Dear Clara,

When fast normal scattering makes all phonon branches share one temperature and one drift velocity, a temperature pulse in a Debye crystal travels at a speed v_ss given by

v_ss² = (1/3) · (Σ_j c_j⁻³) / (Σ_j c_j⁻⁵).

Here c_j is the sound speed of branch j, and the sum counts every polarization separately, so the two transverse branches give two equal terms. Below I derive this from the phonon kinetic equation and then evaluate it for an isotropic Debye model of silicon.

1. Premises and notation

(a) The crystal is homogeneous, at rest and isotropic. A phonon of branch j with wave vector k_a has energy ε = ħ c_j k, where k is the length of the wave vector. Its direction is the unit vector e_a = k_a/k, and its group velocity is c_j e_a. The speeds c_j are constants.

(b) Normal collisions conserve energy and crystal momentum ħk_a, summed over all branches. Collisions that destroy crystal momentum are absent.

(c) Normal collisions, including those that link different branches, are so fast on the time scale of the wave that they hold the phonons in local equilibrium, with one temperature T and one drift velocity u_a for all branches. I work in the limit where departures from this local equilibrium vanish.

(d) The temperature is low: for each branch ħ c_j k_D/(k_B T) → ∞, where k_D is the Debye cutoff wave number.

(e) The wave is weak, and I keep first order in its amplitude.

Repeated vector indices a, b are summed from 1 to 3; the branch index j is summed where Σ_j is written. The symbol ∫_k stands for ∫ d³k/(2π)³, so every density below is per unit volume.

2. The local equilibrium

The occupation of a state in branch j is

N = 1/(e^y − 1),   y = (ε − ħ k_a u_a)/(k_B T).   (1)

To see that normal collisions leave it unchanged, take a process in which phonons 1 and 2 merge into phonon 3. The forward rate is proportional to N₁N₂(1 + N₃), the reverse rate to (1 + N₁)(1 + N₂)N₃, with the same prefactor. They balance when

[(1 + N₁)/N₁] · [(1 + N₂)/N₂] = (1 + N₃)/N₃.

From (1), (1 + N)/N = e^y, so the condition is y₁ + y₂ = y₃. Energy and crystal momentum are both conserved in the process, and y is a linear combination of them with coefficients common to all branches. The condition therefore holds. A constant added to y would spoil it, which is why no chemical potential appears.

3. Small departures from rest

Write T = T₀ + θ, with θ and u_a small. Let N₀ be the Planck occupation at T₀ without drift, and define the positive function g = −∂N₀/∂ε. To first order,

y = ε/(k_B T₀) − ħ k_a u_a/(k_B T₀) − εθ/(k_B T₀²).

Since ∂N₀/∂y = k_B T₀ ∂N₀/∂ε = −k_B T₀ g, the change in occupation is

δN = g · (ħ k_a u_a + εθ/T₀).   (2)

The first term is odd in the direction e_a and carries the drift. The second is even and carries the temperature change.

4. The heat capacity of one branch

From (2) with u_a = 0, the energy density of branch j changes by θ C_j, where

C_j = (1/T₀) ∫_k ε² g.   (3)

Put x = ε/(k_B T₀). Then k = x k_B T₀/(ħ c_j), the angular integral gives 4π, and g = (1/(k_B T₀)) eˣ/(eˣ − 1)². Hence

C_j = (k_B/(2π²)) · (k_B T₀/(ħ c_j))³ · J,   J = ∫₀^∞ x⁴ eˣ/(eˣ − 1)² dx.

The infinite upper limit follows from premise (d), because the integral converges. Integration by parts has vanishing boundary terms and gives

J = 4 ∫₀^∞ x³/(eˣ − 1) dx = 4 · 6 · π⁴/90 = 4π⁴/15.

Therefore

C_j = (2π²/15) k_B (k_B T₀/(ħ c_j))³.   (4)

At a given temperature C_j is proportional to c_j⁻³. Slow branches hold more of the heat, because more of their states lie within reach of the thermal energy.

5. Four moments

We need the density and the flux of both conserved quantities. The average of e_a e_b over directions is δ_ab/3: by isotropy it is proportional to δ_ab, and its trace is 1. Averages of an odd number of factors e_a vanish. Using (2) and ε = ħ c_j k, we obtain the following contributions of branch j.

Energy density. The drift term is odd and drops out:

δE_j = ∫_k ε δN = C_j θ.

Energy flux. The extra factor c_j e_a selects the drift term:

Q_a,j = ∫_k ε c_j e_a · g ħk e_b u_b = (u_a/3) ∫_k ε² g = C_j T₀ u_a/3.

Here c_j ħk = ε was used once.

Crystal-momentum density. Again the drift term survives:

P_a,j = ∫_k ħk e_a · g ħk e_b u_b = (u_a/3) ∫_k (ε²/c_j²) g = C_j T₀ u_a/(3c_j²).

The factor 1/c_j² enters because two powers of ħk must be written as ε/c_j.

Crystal-momentum flux. This is the flux of component a in direction b, and the thermal term survives:

δΠ_ab,j = ∫_k ħk e_a c_j e_b · g εθ/T₀ = δ_ab C_j θ/3.

Now sum over branches, with the two abbreviations

C = Σ_j C_j,   D = Σ_j C_j/c_j².   (5)

C measures how much energy a temperature change costs. D measures the inertia of the drifting phonon gas, since the total crystal-momentum density is (T₀D/3)u_a.

6. The two balance equations

In a homogeneous crystal the kinetic equation for branch j is

∂N/∂t + c_j e_b ∂N/∂r_b = (change by collisions).

Multiply it by ε, integrate over k and sum over j. The collision term vanishes because collisions conserve total energy. Then repeat with ħk_a; the collision term vanishes because they conserve total crystal momentum. The sum over branches is essential: collisions can transfer energy and momentum from one branch to another, so the balance of a single branch does not close. The results are

C ∂θ/∂t + (C T₀/3) ∂u_a/∂r_a = 0,   (6)

(T₀D/3) ∂u_a/∂t + (C/3) ∂θ/∂r_a = 0.   (7)

In words, a converging drift heats the gas, and a temperature gradient accelerates the drift toward the colder side.

7. The wave equation and the speed

Take the divergence of (7):

∂/∂t (∂u_a/∂r_a) = −(C/(T₀D)) ∇²θ.

Differentiate (6) with respect to time, divide by C, and insert this:

∂²θ/∂t² = (C/(3D)) ∇²θ.

This is an undamped wave equation with v_ss² = C/(3D). By (4), all C_j contain the same factor times c_j⁻³. That factor cancels between C and D, together with its T₀³, leaving

v_ss² = (1/3) · (Σ_j c_j⁻³) / (Σ_j c_j⁻⁵).   (8)

Within the premises, the speed does not depend on temperature.

8. What the formula averages

Define the weights w_j = c_j⁻⁵/Σ_i c_i⁻⁵, which add up to 1. Then (8) reads

v_ss² = Σ_j w_j c_j²/3.   (9)

By the momentum density of section 5, w_j is the share of branch j in the total crystal momentum. If one branch formed a closed gas by itself, the sums in (8) would have one term and its speed would be c_j/√3. The common wave therefore has a squared speed that is the momentum-weighted mean of the squared single-branch speeds, and v_ss lies between the smallest and the largest c_j/√3.

It is tempting to weight by heat capacity instead. That would give

v_h² = (1/3) · (Σ_j c_j⁻¹) / (Σ_j c_j⁻³).

The Cauchy–Schwarz inequality, applied to the numbers c_j^(−1/2) and c_j^(−5/2), says

(Σ_j c_j⁻³)² ≤ (Σ_j c_j⁻¹)(Σ_j c_j⁻⁵).

Dividing by 3 (Σ_j c_j⁻³)(Σ_j c_j⁻⁵) gives v_ss² ≤ v_h², with equality when all speeds are equal. For unequal speeds, heat-capacity weights make the wave too fast, because they understate the inertia of the slow branches.

9. Amplitudes in a travelling wave

For a plane wave moving in the +z direction, every quantity depends on z − v_ss t. Equation (6) then becomes −v_ss θ′ + (T₀/3)u′ = 0, where the prime is the derivative with respect to z − v_ss t. For the oscillating parts this gives

u = 3 v_ss θ/T₀,   Q = C T₀ u/3 = C v_ss θ.   (10)

The heat flux is in phase with the temperature itself, not with its gradient. That distinguishes this wave from Fourier conduction, where the flux is proportional to −∂θ/∂z.

10. Illustration: an isotropic Debye model of silicon

The model needs one longitudinal speed c_L and one transverse speed c_T. I take the cubic elastic constants from compiled values (Oses 2018, temperature not stated):

C₁₁ = 165.64 GPa,   C₁₂ = 63.94 GPa,   C₄₄ = 79.51 GPa.

To obtain an isotropic solid, average the stiffness tensor C_abcd over all rotations. The average is isotropic, with a bulk modulus B and a shear modulus G, and it keeps the two full contractions C_aabb and C_abab, since these do not change under rotation. For the cubic tensor they are 3C₁₁ + 6C₁₂ and 3C₁₁ + 6C₄₄. For an isotropic tensor they are 9B and 3B + 10G. Equating them gives

B = (C₁₁ + 2C₁₂)/3 = 97.8 GPa,
G = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa.

With an assumed mass density ρ = 2300 kg/m³, isotropic elasticity gives

c_L = √((B + 4G/3)/ρ) = 9050 m/s,
c_T = √(G/ρ) = 5440 m/s.

Now (8), with one longitudinal and two transverse terms, becomes

v_ss² = (c_L⁻³ + 2c_T⁻³) / [3(c_L⁻⁵ + 2c_T⁻⁵)],

v_ss = 3240 m/s.

For comparison, the single-branch speeds are c_T/√3 = 3140 m/s and c_L/√3 = 5230 m/s, and v_ss lies between them, as (9) requires. The longitudinal branch carries 3.76 percent of the crystal momentum. Heat-capacity weights would have given v_h = 3400 m/s.

The assumed density sets the scale of all these speeds through the common factor ρ^(−1/2). It cancels from the ratio v_ss/c_T = 0.596, which follows from the three elastic constants alone.

As the longitudinal branch becomes faster, v_ss/c_T rises from 1/√3 at equal speeds to a shallow maximum and then falls back toward 1/√3, while heat-capacity weights give too fast a wave at every unequal pair of speeds. The curves show v_ss and v_h in units of c_T against c_L/c_T, for one longitudinal and two transverse branches. The vertical line marks the silicon model, at c_L/c_T = 1.66.

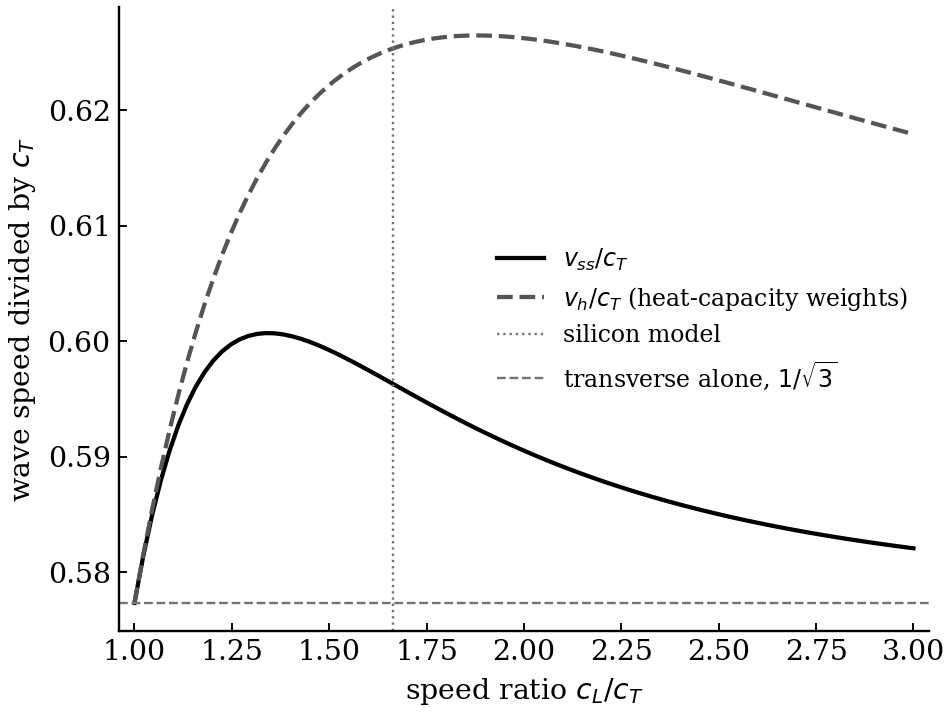

For your timing, suppose heater and detector lie 1 mm apart in this model crystal. The wave arrives after

L/v_ss = 308 ns.

If its relative temperature amplitude θ/T₀ is 0.001, equation (10) gives a drift amplitude u = 9.73 m/s, or 0.00179 of the transverse sound speed. These two small ratios are the expansion parameters of section 3.

All numbers in this section describe the model under premises (a) to (e): strong normal scattering and the absence of momentum-destroying collisions are put in, not inferred from the elastic constants.

Yours,
Martin